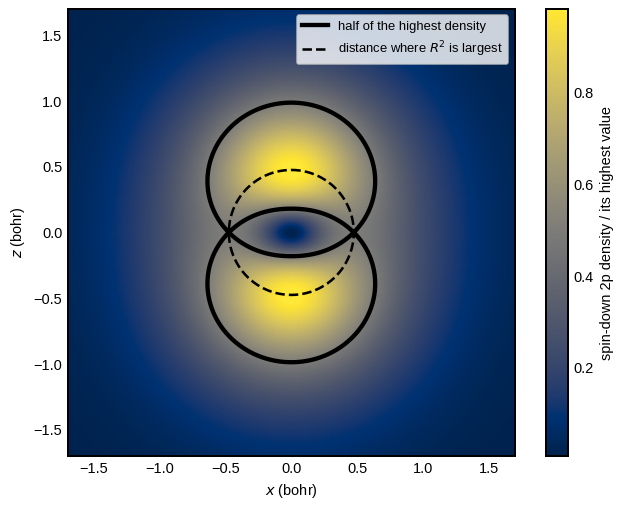

**Exercise.** The map shows a model of the spin-down 2p density of a fluorine atom in a plane through the nucleus. Two electrons are shared among the orbitals with occupations $n_z$ and $n_x=n_y$. All three have the radial function $R\propto r\,e^{-\zeta r}$, with $\zeta$ chosen to reproduce the Slater integral $S_2$ of a spherical atom calculated with the PBE functional.

Write the density as

$$n=\frac{R^2}{4\pi}\,[\,2+a\,P_2(\cos\theta)\,],$$

with $\theta$ measured from the $z$ axis. Use the shape of the solid contour to find $a$ and the occupations. Then estimate the Hartree energy cost relative to even occupations with the same $R$:

$$\Delta E_H=\frac{a^2S_2}{50},\qquad S_2=\frac{45\,\zeta}{256}\ \text{hartree}.$$

**Solution.** Along every direction the density peaks on the dashed circle, since only $R^2$ depends on $r$. The yellow maxima lie on the $z$ axis, so the peak height falls from $n_z$ there to $n_x$ on the $x$ axis, in common units. The points where the dashed circle meets the $x$ axis are therefore saddles: highest along $r$, lowest along $\theta$.

The solid contour crosses itself exactly at these saddles, so their density is half the maximum. A smaller $n_x/n_z$ would split the contour into two separate lobes; a larger one would give an outer and an inner closed curve. Hence

$$\frac{n_x}{n_z}=\frac{2-a/2}{2+a}=\frac12\quad\Rightarrow\quad a=1.$$

With $n_z+2n_x=2$, this gives $n_z=1$ and $n_x=n_y=\tfrac12$. The hole may sit in $(p_x+ip_y)/\sqrt2$ or be an equal mixture of holes in $p_x$ and $p_y$; the density is the same.

The dashed circle has radius $1/\zeta\approx0.48$ bohr, so $\zeta\approx2.1$ bohr$^{-1}$ and $S_2\approx0.37$ hartree. The cost is

$$\Delta E_H\approx\frac{0.37}{50}\approx0.007\ \text{hartree}\approx0.2\ \text{eV}.$$

For these fixed orbitals, exact exchange would repay this cost in full. A semilocal functional has to find the same repayment from the density alone, and nothing in its form guarantees it.